\section*{Steady-state energy release rate of the four-point-bend sandwich}

\subsection*{1. Geometry, premises and conventions}

Two equal elastic beams, each of thickness $h$ and width $b$, are joined face to face by a thin layer. The layer is a low-$k$ dielectric film on a SiCN barrier film, and the crack runs along the interface between the two films. The axis $x$ points along the sandwich, $y$ points upward from the lower beam to the upper one, and $z$ runs across the width.

Two outer pins support the lower face. Two inner pins press down on the upper face, each with the force $P/2$, so that $P$ is the total load. The horizontal distance from an inner pin to its neighbouring outer pin is $l$, on both sides, and the distance between the inner pins is $S$. A notch cuts through the whole lower beam somewhere between the inner pins. From its root two cracks run along the interface in opposite directions, with lengths $a_1$ and $a_2$. Both crack tips lie between the inner pins.

The derivation uses the following premises.
\begin{enumerate}
\item The beams are homogeneous, isotropic and linear elastic, with the same Young's modulus $E$ and Poisson ratio $\nu$. Deflections and slopes are small. The pins are frictionless and exert the only external forces.
\item The deformation is plane strain, $\varepsilon_{zz}=0$, and each crack front is straight across the width.
\item The joining layer is free of residual stress, and bonding is perfect ahead of the tips. Its thickness is first set to zero; Section 6 restores it to first order.
\item The cracks are long: between the notch and each tip, and between each tip and the nearest inner pin, there is a cross-section on which the stresses are those of beam theory.
\item The crack faces carry no traction. Section 3 shows that the resulting deflections agree with this premise.
\end{enumerate}

The bending moment $M$ is positive when it puts the lower face in tension. The moment per unit width is $m=M/b$. The energy release rate $G$ is the energy released per unit area of new crack, where the advance of one front by $\mathrm{d}a$ creates the area $b\,\mathrm{d}a$.

\subsection*{2. Bending of one section in plane strain}

Beam theory sets $\sigma_{yy}=0$. With $\varepsilon_{zz}=(\sigma_{zz}-\nu\sigma_{xx})/E=0$ it follows that $\sigma_{zz}=\nu\sigma_{xx}$. Hooke's law for the axial strain then gives
\begin{equation}
\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{zz}}{E}=\frac{\sigma_{xx}}{E'},\qquad E'=\frac{E}{1-\nu^2}.
\label{eq:Eprime}
\end{equation}

Consider a section of total thickness $H$ without net axial force, and measure $y$ from its mid-plane. If its upward deflection is $w(x)$ and its curvature is $\kappa=w''$, the strain is $\varepsilon_{xx}=-\kappa y$. The moment per unit width is
\begin{equation}
m=-\int_{-H/2}^{H/2}\sigma_{xx}\,y\,\mathrm{d}y=D\kappa,\qquad D=\frac{E'H^3}{12}.
\label{eq:D}
\end{equation}
Since $\varepsilon_{zz}=0$, the stress $\sigma_{zz}$ does no work. The strain energy per unit area of the $xz$ plane is therefore
\begin{equation}
W=\int_{-H/2}^{H/2}\frac{\sigma_{xx}^2}{2E'}\,\mathrm{d}y=\frac{D\kappa^2}{2}=\frac{m^2}{2D}.
\label{eq:W}
\end{equation}

\subsection*{3. Moment and stiffness between the inner pins}

The load is symmetric about the middle of the span, so force and moment balance of the whole sandwich give each outer pin the reaction $P/2$. This holds for unequal crack lengths too, because the balance does not involve the stiffness. Cut the sandwich between the inner pins at a distance $x$ from the left outer pin. Balance of the left part gives zero shear force and
\begin{equation}
M=\frac{P}{2}\,x-\frac{P}{2}\,(x-l)=\frac{Pl}{2}.
\label{eq:M}
\end{equation}
The moment is thus the same at every section between the inner pins, cracked or not.

\emph{Ahead of a tip} the two beams are bonded and bend as one section of thickness $2h$. Equation \eqref{eq:D} gives
\begin{equation}
D_0=\frac{E'(2h)^3}{12}=\frac{2E'h^3}{3}.
\label{eq:D0}
\end{equation}

\emph{Behind a tip} the lower beam is an arm that ends at the notch. Cut this arm at any section between notch and tip. The piece on the notch side has a free end, a free lower face and a traction-free crack face. Its equilibrium requires that axial force, shear force and moment on the cut vanish. The arm is unloaded, and the upper beam alone carries the moment $M$, without axial force. Its stiffness is
\begin{equation}
D_c=\frac{E'h^3}{12}=\frac{D_0}{8}.
\label{eq:Dc}
\end{equation}

The deflections can now be compared with premise 5. At the tip the arm and the upper beam share deflection and slope. Let $s$ be the distance from the tip toward the notch. The arm stays straight, while the upper beam has the upward curvature $m/D_c$. Integrating the difference of curvatures twice, with zero initial gap and zero initial slope difference, gives the gap
\begin{equation}
\delta(s)=\frac{m}{D_c}\,\frac{s^2}{2}>0\qquad(s>0).
\label{eq:gap}
\end{equation}
The faces separate, so they exert no contact pressure on each other.

\subsection*{4. Energy release rate}

Let $u$ be the mean downward displacement of the inner pins relative to the outer pins. Since each inner pin carries $P/2$, the work of the load in a small displacement is $P\,\mathrm{d}u$. At fixed load the potential energy is $\Pi=U-Pu$, where $U$ is the strain energy. Linearity gives $U=Pu/2$, hence $\Pi=-U$, and for either front
\begin{equation}
G=-\frac{1}{b}\left(\frac{\partial\Pi}{\partial a_i}\right)_P=\frac{1}{b}\left(\frac{\partial U}{\partial a_i}\right)_P,\qquad i=1,2.
\label{eq:Gdef}
\end{equation}

The strain energy has three parts. In each outer span the moment rises linearly from zero at the outer pin to $Pl/2$ at the inner pin. Between the inner pins a length $a_1+a_2$ has stiffness $D_c$, and the remaining length has stiffness $D_0$. By \eqref{eq:W} the energy per unit length is $bW=M^2/(2bD)$. Thus
\begin{equation}
\begin{split}
U={}&2\int_0^l\frac{(Px/2)^2}{2bD_0}\,\mathrm{d}x\\
&+\frac{M^2}{2b}\left[\frac{S-a_1-a_2}{D_0}+\frac{a_1+a_2}{D_c}\right]+U_{\mathrm{loc}}.
\end{split}
\label{eq:U}
\end{equation}
The term $U_{\mathrm{loc}}$ collects what beam bending omits: the shear energy of the outer spans and the local fields at the pins, the notch and the two tips. At fixed $P$ it does not depend on $a_1$ or $a_2$. The shear force in the outer spans is fixed by $P$, and the pins and the notch stay where they are. By premise 4 each tip field is bounded by sections in the beam state, so it moves along with its tip without changing its energy.

Differentiation of \eqref{eq:U} with respect to one crack length leaves
\begin{equation}
G=\frac{M^2}{2b^2}\left(\frac{1}{D_c}-\frac{1}{D_0}\right).
\label{eq:Gdiff}
\end{equation}
With \eqref{eq:D0} and \eqref{eq:Dc} the bracket equals
\begin{equation}
\frac{12}{E'h^3}\left(1-\frac18\right)=\frac{21}{2E'h^3},
\label{eq:bracket}
\end{equation}
so that $G=21M^2/(4E'b^2h^3)$. Inserting $M=Pl/2$ and $E'=E/(1-\nu^2)$ gives the result
\begin{equation}
\boxed{\,G=\frac{21\,(1-\nu^2)\,P^2l^2}{16\,E\,b^2h^3}\,}
\label{eq:G}
\end{equation}

No crack length appears in \eqref{eq:G}. An advance of the front turns a strip of bonded sandwich into an equal strip of cracked sandwich under the same moment, and the energy difference of the two strips is the same at every position allowed by premise 4. The two fronts have the same $G$, whether they advance together or one at a time, because $U$ depends on the crack lengths through their sum.

\subsection*{5. Contour integral and load plateau}

\paragraph{Contour integral.} A second route avoids the energy of the whole specimen. For an elastic body whose properties do not vary along $x$, without body forces and with flat, traction-free crack faces, the energy release rate of a tip that advances toward positive $x$ equals Rice's path-independent integral
\begin{equation}
J=\int_\Gamma\left(\omega\,\mathrm{d}y-T_i\,\frac{\partial u_i}{\partial x}\,\mathrm{d}s\right),
\label{eq:J}
\end{equation}
where $\omega$ is the strain energy density, $T_i$ the traction on the contour, $u_i$ the displacement and $\mathrm{d}s$ the arc length. The contour $\Gamma$ runs counterclockwise from the lower crack face to the upper one.

Let the contour go down through the arm behind the tip, along the lower face, up through the bonded section ahead, back along the upper face, and down through the upper beam to the crack. The inner pin stays outside. On the two outer faces $T_i=0$ and $\mathrm{d}y=0$, so they contribute nothing. In the arm the stress vanishes, so it contributes nothing either. On the other two sections there is no shear stress, and $\sigma_{xx}\varepsilon_{xx}=2\omega$. Ahead of the tip $\mathrm{d}y=\mathrm{d}s$ and $T_x=\sigma_{xx}$, so the integrand is $\omega-2\omega=-\omega$ per unit height. Behind the tip $\mathrm{d}y=-\mathrm{d}s$ and $T_x=-\sigma_{xx}$, so it is $-\omega+2\omega=\omega$. With \eqref{eq:W},
\begin{equation}
J=\frac{m^2}{2D_c}-\frac{m^2}{2D_0},
\label{eq:Jres}
\end{equation}
which is \eqref{eq:Gdiff}.

\paragraph{Fixed displacement.} Let $A=a_1+a_2$ and let $C(A)=u/P$ be the compliance. From $U=CP^2/2$ and \eqref{eq:Gdef},
\begin{equation}
G=\frac{P^2}{2b}\,\frac{\mathrm{d}C}{\mathrm{d}A},\qquad
\frac{\mathrm{d}C}{\mathrm{d}A}=\frac{21\,l^2}{8E'b\,h^3}.
\label{eq:C}
\end{equation}
If $u$ is held fixed instead, the load does no work and $G=-(1/b)(\partial U/\partial A)_u$ with $U=u^2/(2C)$. This gives $G=u^2C'/(2bC^2)=P^2C'/(2b)$, where $C'=\mathrm{d}C/\mathrm{d}A$. At a given momentary load, $G$ is the same under both kinds of loading.

\paragraph{Plateau.} Suppose that the crack advances quasi-statically when $G$ equals a constant interface fracture energy $\Gamma_i$. Solving \eqref{eq:G} for the load gives
\begin{equation}
P_c=\frac{4b}{l}\sqrt{\frac{E'h^3\,\Gamma_i}{21}}.
\label{eq:Pc}
\end{equation}
This load does not depend on $A$, so the load--displacement curve has a plateau while the cracks grow under the stated premises. Along the plateau $u=C(A)P_c$, and \eqref{eq:C} yields
\begin{equation}
\frac{\mathrm{d}u}{\mathrm{d}A}=P_c\,\frac{\mathrm{d}C}{\mathrm{d}A}=\frac{2b\,\Gamma_i}{P_c}.
\label{eq:slope}
\end{equation}
The work $P_c\,\mathrm{d}u=2b\Gamma_i\,\mathrm{d}A$ is twice the fracture energy $b\Gamma_i\,\mathrm{d}A$. The other half is stored in the sandwich as additional strain energy.

\subsection*{6. Layer thickness to first order}

Let the SiCN barrier have thickness $t_s$ and plane-strain modulus $E_s'$, and let it stay on the upper beam. Let the dielectric have thickness $t_d$ and stay on the lower beam, and set $t=t_s+t_d$. Both thicknesses are small compared with $h$, and the moduli of the films stay fixed as $t/h$ tends to zero.

The stiffness of a layered section is the integral of the plane-strain modulus times the squared distance from the neutral axis. By the parallel-axis theorem, a reference axis displaced by $c$ from the neutral axis changes this integral by a term proportional to $c^2$. An axis that is displaced by a distance of order $t$ therefore gives the stiffness correctly to first order in $t$.

Behind the tip take the mid-plane of the upper beam as axis. The barrier lies at the distance $h/2$ from it, to leading order, and adds $E_s't_sh^2/4$:
\begin{equation}
D_c=\frac{E'h^3}{12}\left(1+\frac{3E_s't_s}{E'h}\right)+O(t^2).
\label{eq:Dct}
\end{equation}
Ahead of the tip take the mid-plane of the joining layer as axis. The films lie within $|y|\le t/2$ and contribute at order $t^3$. Each beam extends from $t/2$ to $t/2+h$ on its side, so that
\begin{equation}
\begin{split}
D_0&=\frac{2E'}{3}\left[\left(h+\frac t2\right)^3-\left(\frac t2\right)^3\right]+O(t^2)\\
&=\frac{2E'h^3}{3}\left(1+\frac{3t}{2h}\right)+O(t^2).
\end{split}
\label{eq:D0t}
\end{equation}
The derivation of \eqref{eq:Gdiff} used the two stiffnesses without reference to their values, so it holds for the layered sections. Let $G_0$ be the value from \eqref{eq:G}. Expanding the reciprocals gives
\begin{equation}
\begin{split}
\frac{G}{G_0}&=\frac87\left[1-\frac{3E_s't_s}{E'h}-\frac18\left(1-\frac{3t}{2h}\right)\right]+O(t^2)\\
&=1-\frac{24}{7}\,\frac{E_s't_s}{E'h}+\frac{3}{14}\,\frac{t}{h}+O(t^2).
\end{split}
\label{eq:corr}
\end{equation}
The barrier stiffens the cracked section and lowers $G$. The spacing of the beams stiffens the bonded section and raises $G$. The modulus of the dielectric does not enter at this order.

\subsection*{7. Numerical illustration: low-$k$ dielectric on a SiCN barrier}

Consider a model sandwich with $h$ = 0.75 mm, $b$ = 7 mm and $l$ = 10 mm, whose plateau load is $P_c$ = 10 N. The substrate beams have an assumed Young's modulus of 170 GPa and an assumed Poisson ratio of 0.25. Equation \eqref{eq:Eprime} gives $E'$ = 181 GPa.

The moment per unit width is $m=P_cl/(2b)$ = 7.14 N. The strain energy per unit area is $m^2/(2D_c)$ = 4.00 J/m$^2$ behind the tip and $m^2/(2D_0)$ = 0.500 J/m$^2$ ahead of it. Their difference, which is also the value of \eqref{eq:G}, is
\begin{equation}
G_0=\text{3.50 J/m}^2.
\label{eq:num}
\end{equation}
By the criterion $G=\Gamma_i$ this is the interface fracture energy of the model in the limit of zero layer thickness. Equation \eqref{eq:slope} gives a pin displacement of 4.90 $\mu$m for each millimetre of total crack growth.

The plot below shows the strain energies per unit area behind and ahead of the tip, and their difference $G$, against the total load for zero layer thickness, with $h$ = 0.75 mm, $b$ = 7 mm, $l$ = 10 mm and the elastic constants of the beams held fixed. All three grow as $P^2$, and $G$ lies close below the energy of the cracked section because the bonded section stores only one eighth as much. At the marked plateau load of 10 N, the curve for $G$ gives the interface fracture energy of 3.50 J/m$^2$.

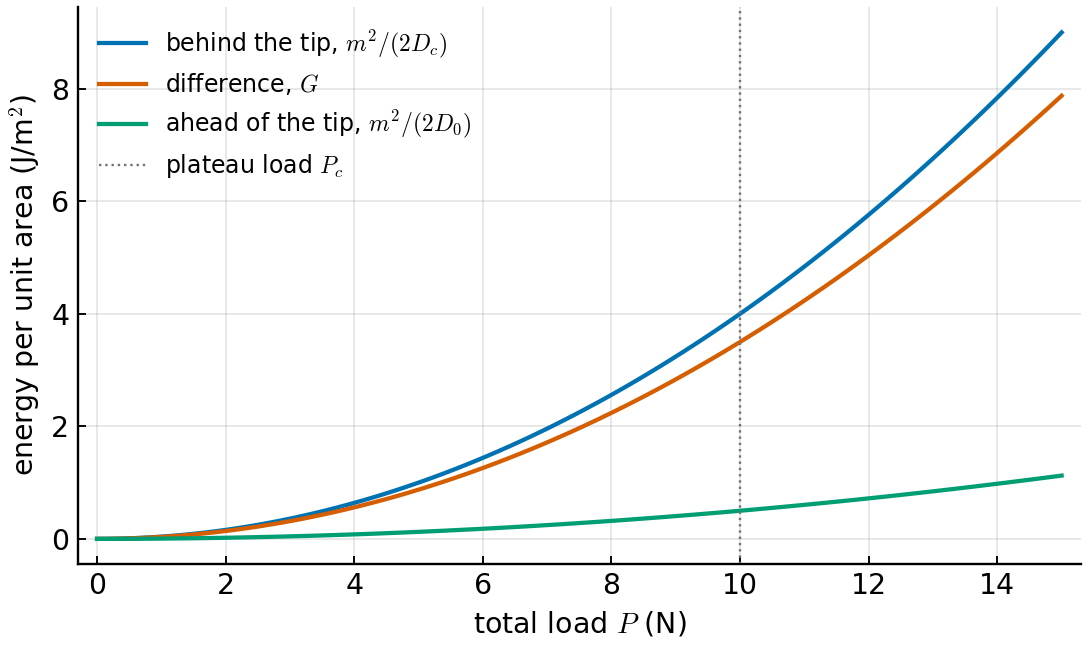

For the films take a barrier thickness of 50 nm, a dielectric thickness of 200 nm, an assumed plane-strain modulus of the barrier of 120 GPa and an assumed plane-strain modulus of the dielectric of 8 GPa. Equation \eqref{eq:corr} then lowers $G$ by 80 parts per million relative to $G_0$. In this stress-free-film model the fracture energy of the interface between dielectric and barrier therefore remains 3.50 J/m$^2$ to the three figures given.